\section*{The hard-sphere bond in fundamental measures}

Take a classical gas of additive hard spheres. Species $i$ and $j$, with radii $a$ and $b$ and separation $r$, have the Mayer bond $f_{ij}=-\Theta(a+b-r)$, where $\Theta$ is the unit step. Give a sphere of radius $R$ the weights
\begin{equation}
\begin{gathered}
w_3=\Theta(R-s),\quad w_2=\delta(R-s),\quad \mathbf w_2=\frac{\mathbf s}{s}\,w_2,\\
w_1=\frac{w_2}{4\pi R},\quad w_0=\frac{w_2}{4\pi R^2},\quad \mathbf w_1=\frac{\mathbf w_2}{4\pi R}.
\end{gathered}
\end{equation}
Define $g\otimes h=\int g(\mathbf s)\,h(\mathbf s-\mathbf r)\,d^3s$, with a dot product for vectors. Then
\begin{equation}\label{eq:bond}
\begin{split}
-f_{ij}={}&w_3^i\otimes w_0^j+w_0^i\otimes w_3^j+w_2^i\otimes w_1^j+w_1^i\otimes w_2^j\\
&-\mathbf w_2^i\otimes\mathbf w_1^j-\mathbf w_1^i\otimes\mathbf w_2^j .
\end{split}
\end{equation}
To prove this, note that the first two terms are the fractions of each surface inside the other sphere. For $r>a+b$ every term vanishes. For $r<|a-b|$ one fraction is 1 and the rest vanish. In between, the surfaces intersect, $w_2^i\otimes w_2^j=2\pi ab/r$, and their normals make an angle $\gamma$ with $\cos\gamma=(a^2+b^2-r^2)/2ab$. The sum is
\begin{equation}
\frac{a^2-(r-b)^2}{4br}+\frac{b^2-(r-a)^2}{4ar}+\frac{a+b}{2r}(1-\cos\gamma)=1 .
\end{equation}

From the number densities $\rho_i$ form $n_\alpha(\mathbf s)=\sum_i\int\rho_i(\mathbf r)\,w_\alpha^i(\mathbf s-\mathbf r)\,d^3r$, and likewise $\mathbf n_\alpha$. Assume low density and keep second virial order. For any mixture the excess free energy becomes
\begin{equation}
\begin{gathered}
\frac{F_{\rm ex}}{k_BT}=-\frac12\sum_{ij}\iint\rho_i(\mathbf r_1)\rho_j(\mathbf r_2)f_{ij}\,d^3r_1\,d^3r_2=\int\Phi\,d^3s,\\
\Phi=n_0n_3+n_1n_2-\mathbf n_1\cdot\mathbf n_2 .
\end{gathered}
\end{equation}

\subsection*{Dimensions}
Since $n_\alpha$ scales as length$^{\alpha-3}$ and $\Phi$ is an inverse volume, the indices in each product sum to 3. A binary mixture of total density $\rho$, modulated at wave number $k$, has four dimensionless groups: $q=a/b$, $u=k(a+b)$, the mole fraction $x$ of radius $b$, and $\rho b^3$.

\subsection*{Size ratio}
Integrating Eq.~\eqref{eq:bond} over $\mathbf r$ removes the odd vector weights and leaves the excluded volume
\begin{equation}
v=\frac{4\pi b^3}{3}\left[(1+q^3)+3q(1+q)\right]=\frac{4\pi}{3}(a+b)^3 .
\end{equation}
For small $q$, $v\simeq(4\pi b^3/3)(1+3q)$; for large $q$, $v\simeq(4\pi a^3/3)(1+3/q)$. The first bracketed group comes from $n_0n_3$, the second from $n_1n_2$. They cross at $q=2\pm\sqrt3$. Between these values $n_1n_2$ dominates, with the share $3q/(1+q)^2$.

Splitting $v$ into its two bracketed groups gives the shares plotted against $q$; they depend on nothing else and are symmetric under $q\to1/q$, which exchanges the spheres. The $n_1n_2$ share peaks at 3/4 for equal radii and falls to 1/2 at the marked crossings $q=2\pm\sqrt3$. For very unequal radii $n_0n_3$ takes over, as $v$ approaches the volume of the larger sphere.

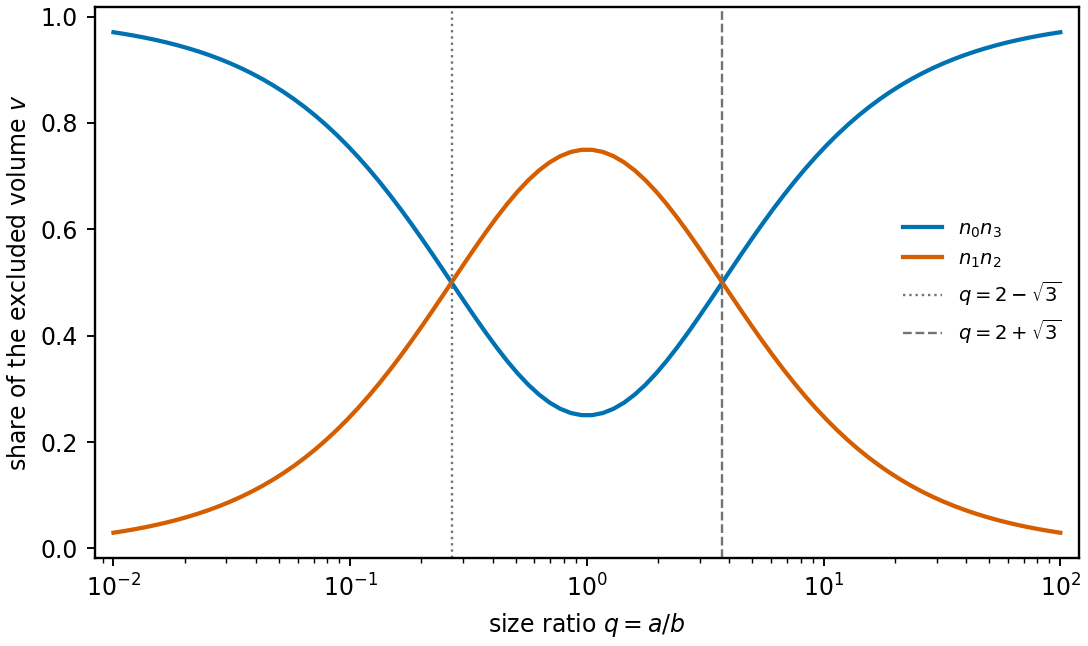

\subsection*{Wave number}
The Fourier transform of $-f_{ij}$ is $vG(u)$, with
\begin{equation}
G=-\frac{3\cos u}{u^2}+\frac{3\sin u}{u^3}=1-\frac{u^2}{10}+O(u^4).
\end{equation}
Long waves therefore feel a local interaction of strength $v$. Because $\mathbf w_2=-\nabla w_3$, the vector terms supply $-q^2u^2/[3(1+q)^4]$ of the correction. Short waves decouple: the cosine term sets a $u^{-2}$ envelope, and the sine term corrects it. We place the crossover at the first sign change, where $\tan u=u$ and $u$ is 4.49.

\subsection*{Composition and density}
In a uniform gas $\Phi=B\rho^2$, with
\begin{equation}
B=(1-x)^2B_a+x(1-x)\,v+x^2B_b,\qquad B_R=\frac{16\pi R^3}{3}.
\end{equation}
For small $x$, $B\simeq B_a+x(v-2B_a)$; near $x=1$, $B\simeq B_b+(1-x)(v-2B_b)$. The like-pair terms cross at $x_*=1/(1+q^{-3/2})$.

The pressure is $P=k_BT(\rho+B\rho^2)$. With $p=BP/k_BT$,
\begin{equation}
B\rho=\frac{\sqrt{1+4p}-1}{2}=p-p^2+O(p^3).
\end{equation}
The pair term would equal the ideal term at $P_*=2k_BT/B$, so the low-density premise requires $P\ll P_*$.

\subsection*{Methane and propane}
Model a process gas with assumed radii $a$ of 0.19 nm for methane and $b$ of 0.25 nm for propane; all results belong to this model. Then $q$ is 0.760, $v$ is 0.357 nm$^3$, and $n_1n_2$ dominates with 73.6\% of $v$. The factor $G$ falls to 0.99 at a wavelength of 8.73 nm and changes sign at 0.615 nm.

At a propane fraction of 0.2, below the crossover $x_*$ of 0.399, $B$ is 0.141 nm$^3$. At 300 K, $P_*$ is 58.7 MPa. At 100 kPa the pair term adds 0.340\% to the ideal pressure.